Logistic state and terminal-state locking: margin comments on a Ta₂O₅ model cell

THE PROBLEM

A model Ta₂O₅ cell is taken through four charge cycles. In each cycle the charge q rises from 0 to 3Δ in equal steps Δ = 75 pC and then returns to 0. The resistance is read on the way up at stations n = 0, 1, 2, 3, where q = nΔ. The readings, in kΩ, were made for this exercise and are rounded as data are:

Station 0: 9.02, 8.98, 9.01, 9.00
Station 1: 7.05, 7.08, 7.04, 7.07
Station 2: 3.45, 3.42, 3.43, 3.45
Station 3: 1.63, 1.66, 1.65, 1.64

The model has a state x between 0 and 1, with

dx/dq = 4x(1−x)/Q₀,
R = Roff(1−x) + Ron x, Roff > Ron > 0.

Positive charge raises x, so Q₀ > 0. The reading itself is taken to pass no net charge. Find Q₀, the starting state x₀, Roff and Ron, with their standard errors.

THE COMMENTS

1. On “separate the variables”

The factor 4x(1−x) equals 1 − (2x−1)², the Joglekar window of exponent p = 1. For 0 < x < 1 one may divide by it:

dx/[x(1−x)] = 4 dq/Q₀.

Since 1/[x(1−x)] = 1/x + 1/(1−x), integration from x₀ at q = 0 gives

ln[x/(1−x)] = ln[x₀/(1−x₀)] + 4q/Q₀,
x/(1−x) = [x₀/(1−x₀)] exp(4q/Q₀).

The division has dropped two solutions, x = 0 and x = 1 at all q. They satisfy the original equation because both sides vanish. These are the locked states.

2. On “no finite charge reaches a boundary”

For finite q the exponential is finite and positive. The ratio x/(1−x) therefore stays finite and positive, and x stays strictly between 0 and 1. The boundaries are limits for q → −∞ and q → +∞.

The statement concerns charge, but it carries over to time. If the voltage is bounded by Vmax, the current is at most Vmax/Ron in magnitude, because R ≥ Ron. In a finite time t the charge is then at most Vmax t/Ron, which is finite.

3. On “a state placed at a boundary never leaves it”

That x = 1 is a solution does not yet show that it is the sole solution starting there. Suppose another one sat at x = 1 for a charge q₁ and inside the interval for a charge q₂. Follow it from q₂ back towards q₁. By comment 1 it obeys the logistic law as long as it is inside, and by comment 2 that law keeps it inside over any finite charge. It cannot be at 1 when q₁ is reached, which is a contradiction. The same argument holds at x = 0.

4. On “the cycles may be averaged”

The state depends on the path of the current through q alone. A closed charge cycle thus restores x, and the four readings at one station estimate one resistance. Their means are

R₀ = 9.0025 kΩ, R₁ = 7.0600 kΩ,
R₂ = 3.4375 kΩ, R₃ = 1.6450 kΩ.

Take the reading errors, rounding included, as independent with zero mean and one common variance. The 16 readings minus 4 fitted means leave 12 degrees of freedom. The sum of squared deviations divided by 12 gives a scatter of 0.016 kΩ per reading. Each mean of four has half of that as its standard error, σ = 0.0080 kΩ.

5. On “plot ln[x/(1−x)] against q”

That plot needs x, and x needs Roff and Ron, which are unknown. Neither can be read off at the end of a sweep, since by comment 2 the sweep ends inside the interval. A combination of readings that is free of both removes the difficulty.

Write a = x₀/(1−x₀), s = 4Δ/Q₀ and r = exp(s). Then xₙ = arⁿ/(1+arⁿ), and

xₘ − xₙ = a(rᵐ − rⁿ)/[(1+arᵐ)(1+arⁿ)].

Form the cross-ratio

K = (R₀−R₂)(R₁−R₃)/[(R₀−R₁)(R₂−R₃)].

Every difference of resistances is −(Roff−Ron) times a difference of states, so the resistance scale cancels. Each factor 1+arⁿ occurs once above and once below, so a cancels too. What remains is

K = (1−r²)(r−r³)/[(1−r)(r²−r³)] = (1+r)²/r = 2 + 2 cosh s.

Hence

s = arcosh(K/2 − 1), Q₀ = 4Δ/s.

The positive root is taken because Δ and Q₀ are positive. The data give K = 8.655 and s = 1.872, so Q₀ = 160.3 pC.

The model requires K > 4, which these data meet. Readings that fell in equal steps would give K = 4, hence s = 0 and no finite Q₀.

6. On “the other constants follow”

With r known, use the ratio of the first two drops:

ρ = (R₀−R₁)/(R₁−R₂) = (1+ar²)/[r(1+a)].

Solving this linear equation for a gives

a = (ρr−1)/[r(r−ρ)].

As a runs from 0 to ∞, ρ runs from 1/r to r. A value outside that range would contradict the model. Here ρ = 0.5362 lies between 1/r = 0.1538 and r = 6.501. Then

x₀ = a/(1+a) = 0.0603,
Roff − Ron = (R₀−R₁)/(x₁−x₀) = 8.304 kΩ,
Roff = R₀ + (Roff−Ron)x₀ = 9.503 kΩ,
Ron = 1.199 kΩ.

Four means fix four parameters, so the fit leaves no residual.

The charge q is carried past both ends of the sweep in the plot of the model resistance, with Q₀ = 160.3 pC, x₀ = 0.0603, Roff = 9.503 kΩ and Ron = 1.199 kΩ held fixed. The curve passes through the four means and levels off towards Roff on the left and Ron on the right. The first mean lies visibly below Roff and the last visibly above Ron, so neither limit can be read off at an end of the sweep.

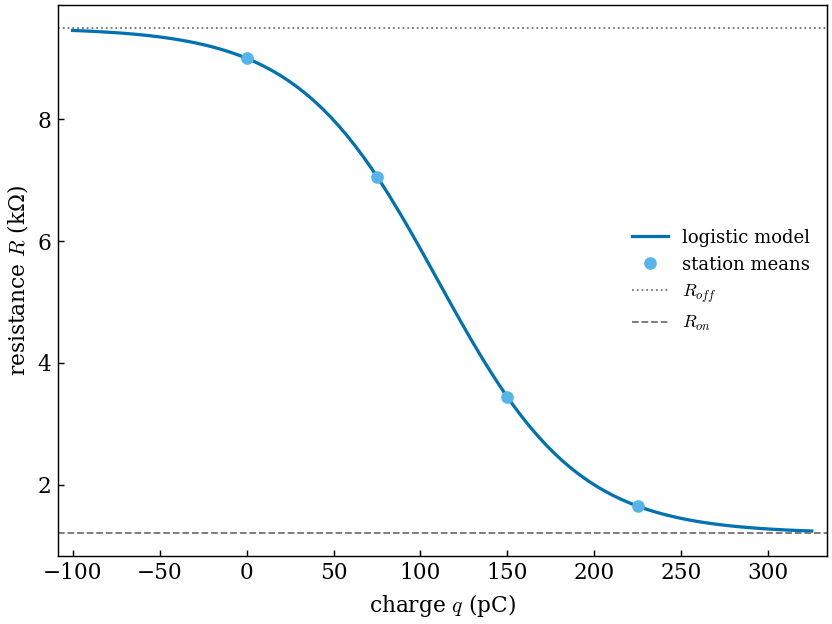

7. On “the error of Q₀”

To first order in the errors, δ(ln K) = Σ gₙ δRₙ, with

g₀ = 1/(R₀−R₂) − 1/(R₀−R₁),
g₁ = 1/(R₁−R₃) + 1/(R₀−R₁),
g₂ = −1/(R₀−R₂) − 1/(R₂−R₃),
g₃ = −1/(R₁−R₃) + 1/(R₂−R₃).

The four gₙ add up to zero: a common offset of the resistance meter does not shift Q₀. Also Σ gₙRₙ = 0, so a small common scale error does not shift it either.

Since K = 4 cosh²(s/2), one has δ(ln K) = tanh(s/2) δs. With δQ₀/Q₀ = −δs/s and independent errors,

σ(Q₀)/Q₀ = σ √(Σ gₙ²)/[s tanh(s/2)].

This is 0.66 percent, or 1.1 pC. The step Δ was taken as exact. If it carries a relative scale error η, Q₀ carries the same η, while x₀, Roff and Ron are unchanged because they come from the resistances alone.

8. On “the errors of the rest”

The errors of the four parameters are correlated, so they are best found together. Let λ₀ = ln a. Then ln[xₙ/(1−xₙ)] = λ₀ + ns, and dx/dλ = x(1−x) for λ = ln[x/(1−x)]. Varying the resistance at each station gives

δRₙ = (1−xₙ)δRoff + xₙδRon − (Roff−Ron)xₙ(1−xₙ)(δλ₀ + nδs).

These are four linear equations for four unknown errors. Their inverse has the form δθᵢ = Σₙ Mᵢₙ δRₙ, so σ(θᵢ) = σ √(Σₙ Mᵢₙ²). For θ = s the coefficients are gₙ/tanh(s/2), in agreement with comment 7. For the state, σ(x₀) = x₀(1−x₀)σ(λ₀).

The answer, with one standard error each, is

Q₀ = 160.3 ± 1.1 pC
x₀ = 0.0603 ± 0.0011
Roff = 9.503 ± 0.016 kΩ
Ron = 1.199 ± 0.015 kΩ

9. On “take the charge steps small”

For the inference, small steps cost accuracy. Let s → 0 with x₀ fixed inside the interval. The three drops then tend to a common value d = (Roff−Ron)x₀(1−x₀)s. The coefficients gₙ become −1/(2d), 3/(2d), −3/(2d) and 1/(2d), so √(Σ gₙ²) = √5/d. Also s tanh(s/2) → s²/2. Therefore

σ(Q₀)/Q₀ → 2√5 σ/[(Roff−Ron)x₀(1−x₀)s³].

In this limit, halving the step multiplies the relative error by eight.

10. On “a locked cell”

If the cell had been placed at x = 1, every station would read Ron. All differences would vanish and K would be 0/0. The readings of a locked state contain no information on Q₀.

Near the boundary the cost of motion is logarithmic. Changing x/(1−x) by a factor of ten takes the charge

(Q₀/4) ln 10 = 92.3 ± 0.6 pC,

whatever the starting point inside. To return from x = 1−ε to x = 1/2 takes a charge of magnitude (Q₀/4) ln[(1−ε)/ε]. This grows without bound as ε → 0, which joins slow return and locking in one formula.

11. On “integrate the state equation step by step”

An explicit step of charge δ > 0 replaces x by x′ = x + 4x(1−x)δ/Q₀. Rearranged,

x′ − 1 = (1−x)(4xδ/Q₀ − 1).

For 0 < x < 1 and δ ≤ Q₀/4 the last bracket is negative, and x′ stays below 1. The inferred Q₀/4 is 40.1 pC, less than Δ. One explicit step from station 2 to station 3 gives x′ = 1.099, above 1, whereas the logistic law gives 0.946. If x′ is then clipped to 1, the computed cell is locked although the model cell is not.

Using λ = ln[x/(1−x)] as the state removes the fault. Its equation is dλ/dq = 4/Q₀, so a step adds 4δ/Q₀ without error for any δ, and no finite λ represents a boundary.

12. On “other exponents of the window”

For a positive integer p the Joglekar window is fₚ = 1 − (2x−1)²ᵖ. With u = 2x−1,

fₚ = (1−u²)(1 + u² + … + u²ᵖ⁻²) ≤ p(1−u²) = 4p x(1−x).

The bracket has p terms, none above 1. The charge between two states is Q₀∫dx/fₚ, which is at least 1/p of the logistic charge. The latter diverges at a boundary, so the former does too. Locking therefore holds for every such p, while the logistic formula and the inversion above belong to p = 1.